\paragraph{``A band electron coupled to a local spin.''}
The premises are a spin $S=\tfrac12$, measured in units of $\hbar$, and a band with $N$ orbital levels $k$:
\begin{equation}
H=\sum_{k\sigma}\varepsilon_k c^\dagger_{k\sigma}c_{k\sigma}
+\frac{J}{N}\sum_{kk'}\sum_{\alpha\beta}\mathbf S\cdot\mathbf s_{\alpha\beta}\,c^\dagger_{k\alpha}c_{k'\beta},
\qquad \mathbf s=\tfrac12\boldsymbol\sigma .
\label{H}
\end{equation}
Positive $J$ is antiferromagnetic. Energies $\varepsilon_k$ are counted from the Fermi level. The levels are equally spaced on $[-D,D]$, none of them at zero, so $D$ is half the bandwidth. The density of levels per spin direction, divided by $N$, is $\rho=1/(2D)$. The dimensionless coupling is $g=\rho J$. The limit $N\to\infty$ is taken at fixed $J$ and $D$.

\paragraph{``Add one electron above a rigid sea.''}
Let $|F\rangle$ be the sea in which each level with $\varepsilon_k<0$ holds two electrons, and let $E_F$ be its band energy. With $|m\rangle$ a state of the local spin, the trial state is
\begin{equation}
|\Psi\rangle=\sum_{\varepsilon_k>0}\sum_{\sigma m}a_{k\sigma m}\,c^\dagger_{k\sigma}|F\rangle|m\rangle .
\label{trial}
\end{equation}
``Rigid'' means that no component with a particle--hole pair is admitted. The exchange term does create such pairs when it acts on $|\Psi\rangle$, so $|\Psi\rangle$ is not an eigenstate of $H$. What can be solved is the variational problem. Making $\langle\Psi|H|\Psi\rangle/\langle\Psi|\Psi\rangle$ stationary with respect to every $a^*_{k\sigma m}$ gives the eigenvalue equation of $PHP$, where $P$ projects on the trial space.

\paragraph{``The sea drops out.''}
This needs a matrix element. For $p$ and $q$ above the Fermi level, Wick's theorem for the Slater determinant $|F\rangle$ gives
\begin{equation}
\langle F|c_{p\alpha}\,c^\dagger_{k\mu}c_{k'\nu}\,c^\dagger_{q\beta}|F\rangle
=\delta_{pk}\delta_{\alpha\mu}\,\delta_{k'q}\delta_{\nu\beta}
+\delta_{pq}\delta_{\alpha\beta}\,\delta_{kk'}\delta_{\mu\nu}\,\theta(-\varepsilon_k).
\label{wick}
\end{equation}
The first term moves the added electron from $q$ to $p$. The second is the mean field of the sea. Multiplied by $\mathbf s_{\mu\nu}$ and summed over spins, it contains $\operatorname{tr}\mathbf s=0$ and vanishes. The filled levels therefore act through the exclusion principle alone: they forbid $\varepsilon_k<0$ to the added electron. With $E$ counted from $E_F$, the projected problem is
\begin{equation}
(\varepsilon_k-E)\,a_k+\frac JN\,(\mathbf S\cdot\mathbf s)\sum_{\varepsilon_q>0}a_q=0 ,
\label{proj}
\end{equation}
where $a_k$ is a vector in the four-dimensional space of the two spins.

\paragraph{``The singlet coupling is $-3J/4$.''}
Squaring $\mathbf S_{\rm tot}=\mathbf S+\mathbf s$ gives
\begin{equation}
\mathbf S\cdot\mathbf s=\tfrac12\left(\mathbf S_{\rm tot}^2-\tfrac34-\tfrac34\right)
=\begin{cases}-\tfrac34 & \text{singlet},\\[2pt] +\tfrac14 & \text{triplet}.\end{cases}
\label{spin}
\end{equation}
The band energy does not depend on spin, so \eqref{proj} separates into one singlet and three identical triplet problems. In each of them $a_k$ is a number and the coupling is a scalar $\lambda$:
\begin{equation}
\lambda_0=-\tfrac34J,\qquad \lambda_1=\tfrac14J .
\label{lambda}
\end{equation}
The singlet component of \eqref{trial} reads
\begin{equation}
|\Psi_0\rangle=\sum_{\varepsilon_k>0}\frac{a_k}{\sqrt2}
\left(c^\dagger_{k\uparrow}|{\downarrow}\rangle-c^\dagger_{k\downarrow}|{\uparrow}\rangle\right)|F\rangle ,
\end{equation}
where the arrow in a ket belongs to the local spin.

\paragraph{``Divide by the sum.''}
The division must be justified. Put $A=N^{-1}\sum_q a_q$ and look for $E=-B$ with $B>0$. Equation \eqref{proj} becomes $(\varepsilon_k+B)a_k=-\lambda A$. If $A$ were zero, every $a_k$ would vanish, since $\varepsilon_k+B>0$. Hence $A\neq0$ and
\begin{equation}
a_k=-\frac{\lambda A}{\varepsilon_k+B}.
\label{ak}
\end{equation}
Summing over $k$ and dividing by $NA$ gives
\begin{equation}
1=-\lambda\,\Phi(B),\qquad \Phi(B)=\frac1N\sum_{\varepsilon_k>0}\frac1{\varepsilon_k+B}.
\label{secular}
\end{equation}
Since $\Phi>0$, a solution requires $\lambda<0$. For $J>0$ this selects the singlet.

\paragraph{``Replace the sum by an integral.''}
At fixed $B>0$ the summand is continuous and bounded on $[0,D]$, so the Riemann sum converges:
\begin{equation}
\Phi(B)\to\rho\int_0^D\frac{d\varepsilon}{\varepsilon+B}=\rho\ln\!\left(1+\frac DB\right).
\label{phi}
\end{equation}
The limit decreases strictly from $+\infty$ at $B\to0^+$ to $0$ at $B\to\infty$. It takes the value $1/|\lambda|$ exactly once, and the root of the finite sum converges to that root because both functions are continuous and decreasing. The divergence at $B\to0^+$ is the reason why an arbitrarily weak attraction binds. It comes from the density of states, which stays finite at the edge $\varepsilon=0$ that the exclusion principle sets.

\paragraph{``The binding energy is exponentially small.''}
Equations \eqref{secular} and \eqref{phi} can be solved without approximation:
\begin{equation}
B=\frac{D}{e^{1/(\rho|\lambda|)}-1}.
\label{B}
\end{equation}
For the singlet, $\rho|\lambda_0|=3g/4$, and so
\begin{equation}
B_0=\frac{D}{e^{4/(3g)}-1}
=D\,e^{-4/(3g)}\left(1+\frac{B_0}{D}\right).
\label{B0}
\end{equation}
The second form follows from $1+B_0/D=1/(1-e^{-4/(3g)})$. As $g\to0^+$ the bracket tends to 1, which leaves
\begin{equation}
B_0\simeq D\,e^{-4/(3\rho J)} .
\label{yosida}
\end{equation}
The relative error of \eqref{yosida}, referred to its own value, is $B_0/D$.

\paragraph{``This is non-analytic in $J$.''}
Suppose that $B_0=\sum_n b_ng^n$ held on some interval $0<g<r$. Since $B_0>0$, there would be a first non-zero coefficient $b_m$, and $B_0/g^m$ would tend to $b_m$ as $g\to0^+$. For $g<4/(3\ln2)$, however, $e^{4/(3g)}-1>\tfrac12e^{4/(3g)}$, which gives
\begin{equation}
0<\frac{B_0}{g^m}<\frac{2D}{g^m}\,e^{-4/(3g)}\longrightarrow0 .
\label{nonan}
\end{equation}
This contradicts $b_m\neq0$. No convergent power series in $J$ represents the binding energy, and its asymptotic power series has all coefficients equal to zero.

\paragraph{``Perturbation theory misses the state.''}
The projected interaction has the same element $\lambda/N$ between any two levels. Its scattering matrix at energy $-b$ therefore has the same element $t/N$ throughout, with $t=\lambda-\lambda\Phi(b)\,t$. Hence
\begin{equation}
t(-b)=\frac{\lambda}{1+\lambda\Phi(b)}=\lambda\sum_{n=0}^\infty\left[-\lambda\Phi(b)\right]^n .
\label{t}
\end{equation}
The series converges when $|\lambda|\Phi(b)<1$, which means $b>B$ with $B$ from \eqref{B}. For $\lambda<0$ all its terms have the same sign, and at $b=B$ each of them equals $\lambda$. A sum cut off at finite order is finite there, while the full expression has a pole. The bound state sits at the border of convergence.

\paragraph{``The electron sits near the Fermi level.''}
By \eqref{ak}, the probability density for the band energy of the added electron is
\begin{equation}
w(\varepsilon)=\frac{B(D+B)}{D}\,\frac1{(\varepsilon+B)^2},\qquad
\int_0^{x}w\,d\varepsilon=\frac{x\,(D+B)}{D\,(x+B)} .
\label{w}
\end{equation}
Setting $x=D$ confirms the normalisation. For $B\le D$, setting $x=B$ gives the weight $\tfrac12(1+B/D)$, so more than half of the electron lies within $B$ of the Fermi level. The density also allows the energy to be checked term by term. The mean band energy is
\begin{equation}
\int_0^D\varepsilon\,w\,d\varepsilon=\frac{B(D+B)}{D}\ln\!\left(1+\frac DB\right)-B .
\label{kin}
\end{equation}
For the exchange energy, write $a_k=C/(\varepsilon_k+B)$ with real $C$. Normalisation requires $N\rho\,C^2=B(D+B)/D$, and then
\begin{equation}
\frac{\lambda}{N}\Bigl(\sum_k a_k\Bigr)^2
=\lambda\rho\,\frac{B(D+B)}{D}\ln^2\!\left(1+\frac DB\right)
=-\frac{B(D+B)}{D}\ln\!\left(1+\frac DB\right),
\label{pot}
\end{equation}
where the last step uses $|\lambda|\rho\ln(1+D/B)=1$. The sum of \eqref{kin} and \eqref{pot} is $-B$, as it must be.

\paragraph{``Variational, hence a bound.''}
A bound on what? The Rayleigh--Ritz principle states that the ground energy of $H$, with one electron more than in $|F\rangle$, is at most $E_F-B_0$. The binding energy is a different quantity. It is the distance from $E_F-B_0$ to the threshold $E_F$ of the same trial space. The sea with an unbound spin, $|F\rangle|m\rangle$, has mean energy $E_F$, because the mean exchange energy again contains $\operatorname{tr}\mathbf s$. This value is itself an upper bound. Upper bounds on two energies do not by themselves imply a bound on their difference, so the variational principle does not show $B_0$ to be a bound on an exact binding energy from either side.

\paragraph{``For $J<0$ a triplet is bound.''}
Reversing the sign of $J$ makes $\lambda_0$ positive and $\lambda_1$ negative. The singlet solution disappears, and \eqref{B} with $\rho|\lambda_1|=|g|/4$ gives three degenerate states with
\begin{equation}
B_1=\frac{D}{e^{4/|g|}-1}\simeq D\,e^{-4/(\rho|J|)} .
\label{B1}
\end{equation}
The algebra is as sound as for the singlet. Whether the result survives depends on the processes that the rigid sea forbids.

\paragraph{``The triplet is spurious.''}
The test is to lower the band cutoff from $\Lambda$ to $\Lambda-d\Lambda$ and to collect the second-order change of the interaction, with external energies small compared with $\Lambda$. Each edge of the band loses $N\rho\,d\Lambda$ levels $p$ per spin direction, and each intermediate state costs the energy $\Lambda$. The common factor is
\begin{equation}
\left(\frac JN\right)^2N\rho\,d\Lambda\left(-\frac1\Lambda\right)=-\frac{\rho J^2}{N}\frac{d\Lambda}{\Lambda}.
\end{equation}
If the electron passes through an empty level $p$, the spin operators stand in the same order for both spins:
\begin{equation}
\sum_{ab}S^aS^b\,s^as^b=(\mathbf S\cdot\mathbf s)^2=\tfrac3{16}-\tfrac12\,\mathbf S\cdot\mathbf s .
\label{particle}
\end{equation}
If a filled level $p$ is emptied first and refilled afterwards, the electron operators obey, for distinct $p,q,k$,
\begin{equation}
c^\dagger_p\,c_q\,c^\dagger_k\,c_p=-\,c^\dagger_k\,c_q\,c^\dagger_p c_p ,
\label{sign}
\end{equation}
with $c^\dagger_pc_p=1$ in the filled level. This supplies a minus sign and reverses the order of the electron spin matrices. For $k=q$ there is in addition a constant that contains no electron operator and shifts the energy zero. The remaining spin factor is
\begin{equation}
-\sum_{ab}S^aS^b\,s^bs^a=-\tfrac3{16}-\tfrac12\,\mathbf S\cdot\mathbf s .
\label{hole}
\end{equation}
In the sum of \eqref{particle} and \eqref{hole} the spin-independent parts cancel and the exchange parts add to $-\mathbf S\cdot\mathbf s$. Multiplied by the common factor, this raises $J$ by $\rho J^2\,d\Lambda/\Lambda$. With $\ell=\ln(D/\Lambda)$,
\begin{equation}
\frac{dg}{d\ell}=g^2,\qquad g(\ell)=\frac{g}{1-g\ell}.
\label{flow}
\end{equation}
For $g<0$ the denominator never vanishes and $g(\ell)\to0^-$. The ferromagnetic coupling fades as the cutoff is lowered, and the flow contains no energy at which a triplet could bind. In this sense, at second order in the coupling, the state \eqref{B1} is a product of the rigid sea.

\paragraph{``The same ansatz, two fates.''}
Keeping \eqref{particle} alone reproduces the ansatz. In a channel where $\mathbf S\cdot\mathbf s$ is a number, the change of the coupling is $-\rho\lambda^2d\ell$, so that
\begin{equation}
\frac{d\lambda}{d\ell}=-\rho\lambda^2,\qquad \lambda(\ell)=\frac{\lambda}{1+\rho\lambda\ell}.
\label{pflow}
\end{equation}
For $\lambda<0$ this diverges at $\ell=1/(\rho|\lambda|)$, that is at $\Lambda=De^{-4/(3g)}$ for the singlet and at $\Lambda=De^{-4/|g|}$ for the triplet. These are the exponentials of \eqref{yosida} and \eqref{B1}. Restoring the hole process changes the two cases differently. For $J>0$ the divergence remains and moves to
\begin{equation}
\Lambda^*=D\,e^{-1/g},
\label{TK}
\end{equation}
so the antiferromagnetic scale keeps its non-analytic form with another exponent. For $J<0$ the hole process reverses the drift of the triplet coupling: its change is $-\rho J^2d\ell/16$ with the particle process alone and $+\rho J^2d\ell/4$ with both. The attraction then weakens instead of growing.

\paragraph{``Put in numbers.''}
Take a model flat band with $D=$ 5 eV and $\rho J=$ 0.2. With $\rho=1/(2D)$ this means $J=$ 2 eV. The exponent $4/(3\rho J)$ equals 6.67, and \eqref{B0} gives the singlet binding energy
\begin{equation}
B_0=\text{6.371 meV}.
\end{equation}
The leading form \eqref{yosida} gives 6.363 meV, which is lower. The relative difference, $B_0/D$, is 0.127 per cent. The flow with both processes diverges at $\Lambda^*=$ 33.7 meV, above $B_0$. Reversing the sign of the coupling at equal magnitude, $\rho J=-$0.2, the ansatz yields the spurious triplet with $B_1=$ 10.3 neV.

The coupling $\rho J$ is varied in the figure at fixed $D=$ 5 eV, with the singlet binding energy $B_0$, its leading form \eqref{yosida} and the scale $\Lambda^*$ on a logarithmic axis. All three fall ever more steeply as the coupling weakens. The leading form merges with $B_0$ there, while $\Lambda^*$ separates from both because its exponent is smaller.

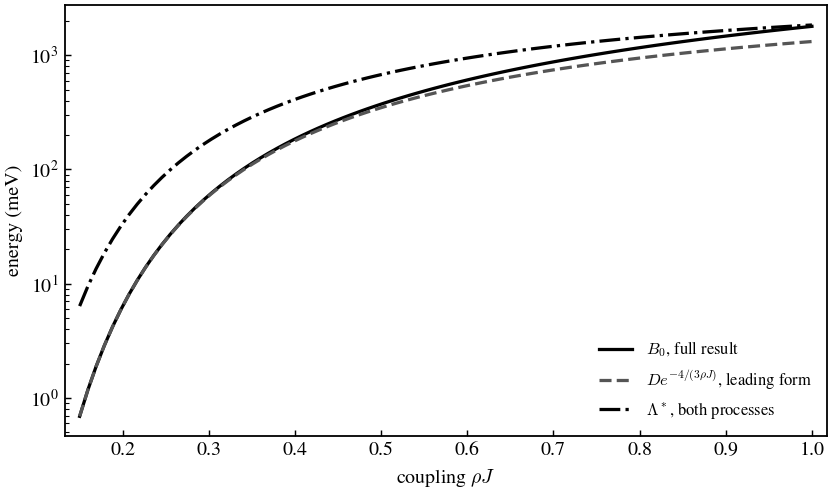

